## Problem

A trigonal point defect in a semiconductor is modelled by three equivalent dangling-bond orbitals holding three electrons. Its ground term is an orbital doublet $E$ with spin $1/2$.

1. Show by two independent methods that making two levels of the same symmetry coincide takes two real conditions for a real Hamiltonian, three for a complex Hermitian one, and five for two Kramers pairs. Find the dimension of the set of degeneracies for $F$ coordinates.
2. Apply the result to the $E$ term with spin-orbit coupling.
3. State what each method assumes.

## Conventions

$H(\mathbf R)$ is a finite Hermitian matrix that depends smoothly on $F$ real coordinates $\mathbf R$. All unitary symmetries have been used to split it into blocks, and one block is considered. "Level" means an eigenvalue of this block; in the Kramers case each level is a pair of states and is counted once. The block belongs to one of three classes.

- **Real**, $\beta=1$: an antiunitary symmetry $T$ with $T^2=+1$ acts in the block, and a basis with $T\psi=\psi$ makes $H$ real symmetric.
- **Complex**, $\beta=2$: no antiunitary symmetry acts within the block.
- **Kramers**, $\beta=4$: $T$ acts with $T^2=-1$. The basis is $1,T1,2,T2,\dots$

The last class needs its matrix elements. Antiunitarity and $[H,T]=0$ give
$$\langle T\varphi|H|T\psi\rangle=\langle\psi|H|\varphi\rangle .$$
With $\varphi=1,\ \psi=T1$ this reads $-\langle T1|H|1\rangle=\langle T1|H|1\rangle$, so this element is zero. With $\varphi=\psi=1$ the two diagonal elements of a pair are equal. Between two pairs, put $a=\langle 1|H|2\rangle$ and $b=\langle 1|H|T2\rangle$. The same relation gives $\langle T1|H|T2\rangle=a^*$ and $\langle T1|H|2\rangle=-b^*$. The coupling of two pairs is therefore
$$q=\begin{pmatrix}a&b\\-b^*&a^*\end{pmatrix},\qquad qq^\dagger=q^\dagger q=(|a|^2+|b|^2)\,\mathbf 1 ,$$
a real quaternion with four real parameters. In all three classes a diagonal entry of $H$ is one real number and an off-diagonal entry contains $\beta$ real numbers.

**Claim.** The number of conditions is $c=\beta+1$, that is 2, 3 and 5. Where the conditions are independent, the degeneracies form a set of dimension $F-c$.

## First derivation: the two-level block

**Step 1: exact reduction.** Let two neighbouring levels be separated from all others near a point $\mathbf R_0$. The projector $P(\mathbf R)$ on their joint eigenspace is then smooth. Let the columns of $V_0$ be an orthonormal basis of this space at $\mathbf R_0$, chosen as in the conventions. Then
$$V(\mathbf R)=P V_0\,(V_0^\dagger P V_0)^{-1/2}$$
is a smooth orthonormal basis of the joint eigenspace near $\mathbf R_0$. Since $P$ commutes with $T$, the operator $T$ acts on the columns of $V$ as it does on those of $V_0$. The matrix $h=V^\dagger HV$ therefore stays in the class of $H$, and its eigenvalues are the two levels, without a perturbation expansion.

**Step 2: eigenvalues.** Write $H_{11},H_{22}$ for the diagonal entries of $h$ and $q$ for its off-diagonal entry. Put $m=(H_{11}+H_{22})/2$ and $x=(H_{11}-H_{22})/2$. Then
$$h-m=\begin{pmatrix}x&q\\q^\dagger&-x\end{pmatrix},\qquad (h-m)^2=(x^2+|q|^2)\,\mathbf 1 ,$$
because the off-diagonal entries of the square, $xq-qx$ and its adjoint, cancel. Here $|q|^2$ is $q^2$ for a real number, $|q|^2$ for a complex number, and $|a|^2+|b|^2$ for a quaternion. As $h-m$ has zero trace, both signs of the root occur equally often, and the levels are
$$E_\pm=m\pm\sqrt{x^2+|q|^2},\qquad E_+-E_-=2\sqrt{x^2+|q|^2}.$$

**Step 3: conditions.** A sum of squares of real numbers vanishes if and only if each of them vanishes. The levels coincide if and only if
$$H_{11}=H_{22}\quad\text{and}\quad q=0 .$$
The first is one real condition and the second is $\beta$ real conditions, so $c=\beta+1$:

| Class | Real numbers that must vanish | $c$ |
|---|---|---|
| Real | $x,\ H_{12}$ | 2 |
| Complex | $x,\ \mathrm{Re}\,H_{12},\ \mathrm{Im}\,H_{12}$ | 3 |
| Kramers | $x,\ \mathrm{Re}\,a,\ \mathrm{Im}\,a,\ \mathrm{Re}\,b,\ \mathrm{Im}\,b$ | 5 |

**Step 4: dimension.** Collect the $c$ numbers in a vector $\mathbf x(\mathbf R)$. If $\mathbf x(\mathbf R_0)=0$ and the $c\times F$ matrix $\partial\mathbf x/\partial\mathbf R$ has rank $c$ there, the implicit function theorem makes the set $\mathbf x=0$ near $\mathbf R_0$ a smooth surface of dimension $F-c$.

If $F<c$, the values of $\mathbf x(\mathbf R)$ fill a set of zero volume in $c$-dimensional space. Hence for almost every small constant vector $\mathbf d$ the equation $\mathbf x(\mathbf R)=\mathbf d$ has no solution. Subtracting $\mathbf d$ from the parameters of $h$ is a symmetry-preserving change of $H$, and it removes every crossing of the two levels in the region considered. This is the non-crossing rule: a crossing with $F<c$ requires a special choice of $H$.

**One coordinate.** For $F=1$, as along the internuclear distance of a diatomic molecule, the real case gives
$$E_+-E_-=2\sqrt{x^2+H_{12}^2}\ \ge\ 2|H_{12}| ,$$
with equality where $H_{11}=H_{22}$. If $H_{12}$ is constant along the path and $x$ passes through zero, the smallest gap is $2|H_{12}|$.

## Second derivation: counting eigenvalues and eigenvectors

This method takes the whole block with $N$ levels and solves no secular equation.

**Step 1: all matrices.** A matrix of the class has $N$ real diagonal entries and $N(N-1)/2$ independent off-diagonal entries. The space $\mathcal H_N$ of these matrices has dimension
$$\dim\mathcal H_N=N+\tfrac{\beta}{2}N(N-1).$$

**Step 2: changes of basis.** By the spectral theorem $H=UDU^{-1}$, with $D$ diagonal and $U$ in the group $G_N$ of basis changes that respect the class. These groups are $O(N)$, $U(N)$ and $Sp(N)$; in the last case eigenvectors are chosen in pairs $\psi,T\psi$. An infinitesimal change of basis is an anti-Hermitian matrix $A$. Its off-diagonal entries carry $\beta$ real numbers each. Its diagonal entries have no real part and carry $\beta-1$ each. Hence
$$g_N\equiv\dim G_N=(\beta-1)N+\tfrac{\beta}{2}N(N-1).$$

**Step 3: one coincidence.** Different $U$ give the same $H$ when they differ by a factor that commutes with $D$. If all levels are distinct, these factors form $G_1\times\dots\times G_1$, and the count is
$$N+g_N-Ng_1=N+\tfrac{\beta}{2}N(N-1)=\dim\mathcal H_N ,$$
as it must be. If two levels coincide and all others are distinct, there are $N-1$ free eigenvalues, and the commuting factors form $G_2\times G_1\times\dots\times G_1$ with $N-2$ factors $G_1$. The set $\mathcal D$ of such matrices has dimension
$$\dim\mathcal D=N-1+g_N-g_2-(N-2)g_1 .$$
Subtraction gives
$$c=\dim\mathcal H_N-\dim\mathcal D=1+g_2-2g_1=1+[2(\beta-1)+\beta]-2(\beta-1)=\beta+1 .$$
With the group dimensions written out:

| Class | $g_1$ | $g_2$ | $c=1+g_2-2g_1$ |
|---|---|---|---|
| Real | 0 | 1 | 2 |
| Complex | 1 | 4 | 3 |
| Kramers | 3 | 10 | 5 |

**Step 4: missing directions.** Let $D$ have eigenvalues $\varepsilon_i$ with $\varepsilon_1=\varepsilon_2$. A small step within $\mathcal D$ is, in the eigenbasis,
$$\delta H_{ij}=A_{ij}(\varepsilon_j-\varepsilon_i)+\delta\varepsilon_i\,\delta_{ij},\qquad \delta\varepsilon_1=\delta\varepsilon_2 .$$
Every direction of $\mathcal H_N$ is reached except changes of $H_{11}-H_{22}$ and of $H_{12}$. These are $1+\beta$ directions, in agreement with Step 3.

**Step 5: dimension.** The family $H(\mathbf R)$ is a map from $F$-dimensional space into $\mathcal H_N$. Where it meets $\mathcal D$ and its derivatives span the $c$ missing directions, the map is transversal to $\mathcal D$, and the preimage theorem gives the degenerate set the dimension $F-c$.

For $F<c$, consider the constant matrices $K$ for which $H(\mathbf R)+K$ has a coincidence at some $\mathbf R$. They have the form $K=Z-H(\mathbf R)$ with $Z$ degenerate. The pairs $(Z,\mathbf R)$ with $Z$ in $\mathcal D$ have dimension $\dim\mathcal H_N-c+F<\dim\mathcal H_N$, so these $K$ fill zero volume. For $k$ coinciding levels the same counting gives the codimension $(k-1)+\beta k(k-1)/2$, which for $k\ge2$ is at least $\beta+1$; several separate coincidences add their codimensions. Almost every $K$ in $\mathcal H_N$ therefore removes all crossings in the block.

## Application to the $E$ term

**Model.** Number the sites 1, 2, 3 counterclockwise about the trigonal axis $z$. Let $-t_k$ be the real hopping element across the bond opposite site $k$. Spin-orbit coupling adds, with Pauli matrices $\mathbf s$ and real vectors $\boldsymbol\nu_k$,
$$h_{\rm so}=-i\sum_{kij}\epsilon_{kij}\,|i\rangle\langle j|\;\boldsymbol\nu_k\!\cdot\mathbf s ,$$
which is Hermitian and invariant under time reversal. For $t_1=t_2=t_3=t>0$ and no spin-orbit coupling, the orbital energies are $-2t$ ($a_1$) and $t$ ($e$, twice). Independent electrons fill $a_1^2e^1$, the $E$ term with spin $1/2$. For an assumed $t$ of 200 meV the orbital spacing $3t$ is 600 meV. The model keeps the $e$ orbitals and drops their coupling to $a_1$, so it is of first order in the hopping differences and in $\boldsymbol\nu_k$.

**Projection.** Use $e_x=(2,-1,-1)/\sqrt6$ and $e_y=(0,1,-1)/\sqrt2$. With Pauli matrices $\tau$ in this orbital space,
$$h_e=\frac{t_1+t_2+t_3}{3}+x_1\tau_z+x_2\tau_x+\tau_y\,\mathbf b\cdot\mathbf s,$$
$$x_1=\frac{t_2+t_3-2t_1}{3},\qquad x_2=\frac{t_2-t_3}{\sqrt3},\qquad \mathbf b=\frac{\boldsymbol\nu_1+\boldsymbol\nu_2+\boldsymbol\nu_3}{\sqrt3}.$$
This is the Kramers block of the first derivation with $x=x_1$, $a=x_2-ib_z$ and $b=-b_y-ib_x$. The gap between the two pairs is
$$\Delta=2\sqrt{x_1^2+x_2^2+b_x^2+b_y^2+b_z^2}.$$

**The three classes in one defect.** Take the three hopping elements as coordinates, $F=3$.

| Spin-orbit coupling | Block at a general distortion | Conditions | $F-c$ |
|---|---|---|---|
| none | real, for each spin | $x_1=x_2=0$ | 1 |
| all $\boldsymbol\nu_k$ along $z$ | complex, for each $s_z$ | $x_1=x_2=b_z=0$ | 0 |
$\boldsymbol\nu_k$ varying with the distortion so that $\mathbf b$ does not keep to one axis | two Kramers pairs | $x_1=x_2=0,\ \mathbf b=0$ | negative |

In the first row the seam is the line $t_1=t_2=t_3$, along which the defect breathes and keeps its trigonal symmetry. In the second row time reversal exchanges the blocks $s_z=\pm1$, so it acts within neither of them; the two blocks have equal eigenvalues, and three conditions suffice for both. A fixed nonzero $b_z$ leaves no degeneracy of the two pairs.

**Symmetric geometry.** A threefold rotation permutes the $\boldsymbol\nu_k$ and rotates them, so their sum lies along $z$ and $\mathbf b=(0,0,b_z)$. The states $e_x\pm ie_y$ carry orbital label $\pm1$. Adding the spin gives the pairs $\pm3/2$ at energy $+b_z$ and $\pm1/2$ at $-b_z$, both relative to the mean. In the double group of $C_{3v}$ this is
$$E\otimes E_{1/2}=E_{1/2}\oplus E_{3/2}.$$
The two pairs now have different symmetry, $q$ between them vanishes identically, and the single condition $b_z=0$ would make them cross. The count of five belongs to distortions that remove this distinction and also turn the axis of $\mathbf b$.

**Values of the model.** Let every $\boldsymbol\nu_k$ point along $z$ with an assumed length $\nu$ of 1 meV. Then $b_z=\sqrt3\,\nu$, and the gap at the symmetric geometry is $2\sqrt3\,\nu$, or 3.46 meV. Now raise $t_1$ alone by an assumed $\delta$ of 6 meV. The gap is $4\delta/3$, or 8 meV, without spin-orbit coupling, and
$$\Delta=2\sqrt{\tfrac49\delta^2+3\nu^2},$$
or 8.72 meV, with it.

For a path with one coordinate, switch off spin-orbit coupling, hold $t_2-t_3$ at an assumed $w$ of 5 meV, and vary $t_1$. The diagonal elements cross at $t_1=(t_2+t_3)/2$. The levels avoid each other there with the gap $2|x_2|=2w/\sqrt3$, or 5.77 meV.

The two levels bend away from each other where the diagonal elements cross, and they approach the diagonal elements on either side. All four energies are plotted relative to the mean $m$ against $t_1-(t_2+t_3)/2$, with $t_2-t_3$ held at 5 meV and no spin-orbit coupling.

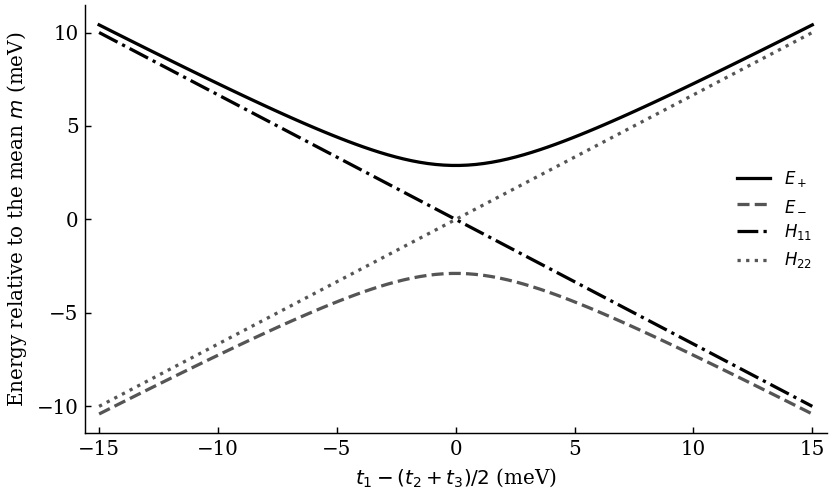

## What each route assumes

**Both routes** assume a finite Hermitian matrix, smooth in the coordinates, with unitary symmetries removed and the class of the remaining block known. Both use the count of $\beta$ real numbers per off-diagonal entry. The dimension $F-c$ requires that a degeneracy exists and that the $c$ conditions have independent derivatives there. For $F<c$ both prove that almost every symmetry-preserving change removes the crossings; neither forbids a crossing in a specially chosen Hamiltonian.

**The first route** also assumes that the two levels are separated from the rest of the block. It is local in $\mathbf R$, and it yields the gap as well as the number of conditions.

**The second route** needs no such separation throughout the region and treats all $N$ levels together. It relies on the spectral theorem within each class, on the dimensions of the groups $G_N$, and on the preimage theorem. It yields the number of conditions and the missing directions, but no gap.